\section*{Completion temperature of zero-order oxide desorption in a heating ramp}

\paragraph{Statement.}
A film holds $N$ oxide units per area, a unit being the group that leaves in one desorption event. The absolute temperature rises as $T=T_0+bt$ with constant $b>0$. Until the film is exhausted, units leave at the zero-order rate per area
\begin{equation}
r=-\frac{dn}{dt}=R_0\,e^{-E_a/kT},
\label{eq:zero}
\end{equation}
where $n$ is the number per area still present, and $R_0$ and $E_a$ are constants. No oxide forms or returns during the ramp. If $E_a\gg kT$ throughout the ramp and the loss near $T_0$ is negligible, the film is exhausted at the temperature $T_e$ given by
\begin{equation}
\frac{E_a}{kT_e}=\ln\frac{R_0kT_e^2}{bNE_a}.
\label{eq:result}
\end{equation}
Solved for $T_e$, with $W$ the principal branch of the Lambert function, this reads
\begin{equation}
T_e=\frac{E_a}{2k\,W\!\left(\tfrac12\sqrt{G}\right)},\qquad G=\frac{R_0E_a}{bNk}.
\label{eq:lambert}
\end{equation}
The temperature rises with thickness and ramp rate, with the slope
\begin{equation}
\frac{dT_e}{d\ln(bN)}=\frac{kT_e^2}{E_a+2kT_e}.
\label{eq:slope}
\end{equation}

\paragraph{Model system.}
The film is a model indium oxide on InAs under a constant As flux, whose influence is contained in $R_0$ and $E_a$. The assumed parameters are $E_a=$ 2.2 eV, an areal density of exposed units $N_s=$ 5 × 10¹⁴ cm$^{-2}$ and a frequency $\nu=$ 10¹³ s$^{-1}$, with $R_0=\nu N_s$. The film has $m=$ 4 layers, so $N=mN_s$. The ramp starts at 500 K and runs at 0.5 K/s.

\paragraph{Wrong attempt.}
\textbf{This derivation is wrong.} Let each remaining unit desorb with frequency $\nu$:
\begin{equation}
r=\nu n\,e^{-E_a/kT}\qquad\text{(wrong here)}.
\label{eq:wrongrate}
\end{equation}
With $dn/dT=-r/b$, the derivative of the rate is
\begin{equation}
\frac{dr}{dT}=r\left(\frac{E_a}{kT^2}-\frac{\nu}{b}\,e^{-E_a/kT}\right).
\end{equation}
Setting it to zero gives the first-order Redhead peak condition, and the peak temperature $T_p$ is taken as the end of desorption:
\begin{equation}
\frac{E_a}{kT_p}=\ln\frac{\nu kT_p^2}{bE_a}\qquad\text{(wrong as a condition for }T_e\text{)}.
\label{eq:wrong}
\end{equation}
For the model film the attempt yields 756.7 K.

\paragraph{Symptom.}
Equation~\eqref{eq:wrong} does not contain $N$. A thicker film would be exhausted at the same temperature, although the rate \eqref{eq:zero} does not grow with thickness and more units therefore need more time. The fraction removed up to a temperature $T\le T_e$ is
\begin{equation}
f(T)=\frac{R_0}{bN}\int_{T_0}^{T}e^{-E_a/kT'}\,dT'.
\label{eq:fraction}
\end{equation}
At the supposed end of desorption, numerical integration gives $f(T_p)=$ 23.6 per cent. The rest of the film is still there.

\paragraph{Faulty line.}
The fault is Eq.~\eqref{eq:wrongrate}, which makes the rate proportional to the remaining amount. Under the zero-order law,
\begin{equation}
\frac{dr}{dT}=\frac{E_a}{kT^2}\,r>0
\end{equation}
until the last unit leaves. The rate has no stationary maximum; it climbs and drops to zero at exhaustion. The end must be found by counting units.

\paragraph{Mended derivation.}
Dividing Eq.~\eqref{eq:zero} by $b=dT/dt$ and integrating until $n=0$ gives
\begin{equation}
N=\frac{R_0}{b}\int_{T_0}^{T_e}e^{-E_a/kT}\,dT.
\label{eq:count}
\end{equation}
Define $F(T)=(kT^2/E_a)\,e^{-E_a/kT}$. Differentiation yields
\begin{equation}
\frac{dF}{dT}=\left(1+\frac{2kT}{E_a}\right)e^{-E_a/kT}.
\end{equation}
For $E_a\gg kT$ the bracket is replaced by 1, so the integral becomes $F(T_e)-F(T_0)$. Dropping $F(T_0)$ leaves
\begin{equation}
N=\frac{R_0kT_e^2}{bE_a}\,e^{-E_a/kT_e},
\end{equation}
whose logarithm is Eq.~\eqref{eq:result}.

With $x=E_a/kT_e$ the condition is $x^2e^x=G$, or $(x/2)e^{x/2}=\sqrt G/2$. Hence $x=2W(\sqrt G/2)$, which proves Eq.~\eqref{eq:lambert}. Differentiating $x+2\ln x=\ln G$ gives $(1+2/x)\,dx=-d\ln(bN)$. Since $dT_e=-(T_e/x)\,dx$, Eq.~\eqref{eq:slope} follows.

\paragraph{Size of the error.}
Equation~\eqref{eq:lambert} gives $T_e=$ 787.2 K for the model film. The wrong attempt is too low by 30.5 K. Because $\nu=mR_0/N$, its logarithm has an argument too large by the factor $m$ at equal temperature. For $m=1$ the two conditions coincide, so comparing the two calculated temperatures for a single layer would not reveal the slip.

The plot below shows both calculated temperatures against the number of layers, with $E_a=$ 2.2 eV, $\nu=$ 10¹³ s$^{-1}$ and a ramp rate of 0.5 K/s held fixed. The curve for $T_e$ starts on the constant line of the wrong attempt at $m=1$ and rises away from it as the film gets thicker, steeply at first and then more slowly.

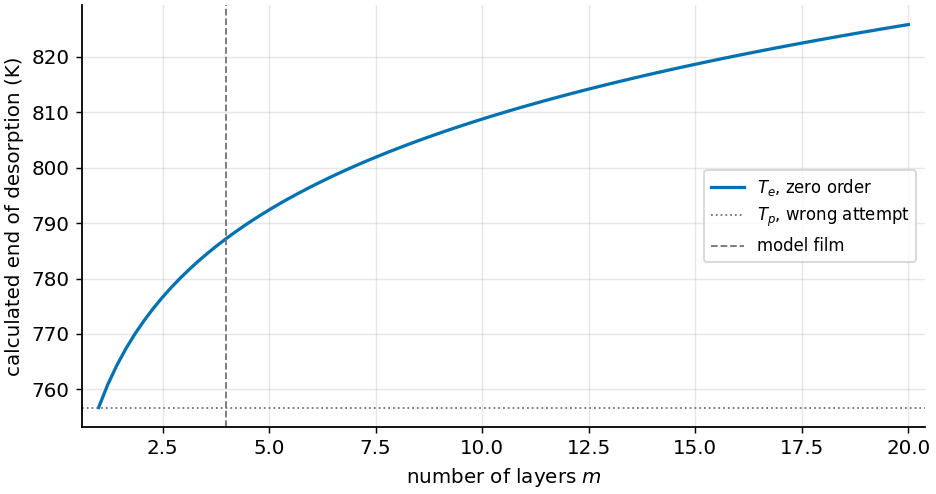

The approximation in the mended result can be bounded. At the calculated $T_e$, Eq.~\eqref{eq:fraction} gives 94.3 per cent removed. The remainder leaves at a rate no smaller than that at $T_e$, so the further heating needed is at most
\begin{equation}
\Delta T_{\max}=\left[1-f(T_e)\right]\frac{kT_e^2}{E_a},
\end{equation}
which is 1.4 K, less than a tenth of the error caused by the slip. Doubling the thickness raises the temperature from Eq.~\eqref{eq:lambert} by 16.2 K; doubling the ramp rate instead has the same effect, since $b$ and $N$ enter as a product.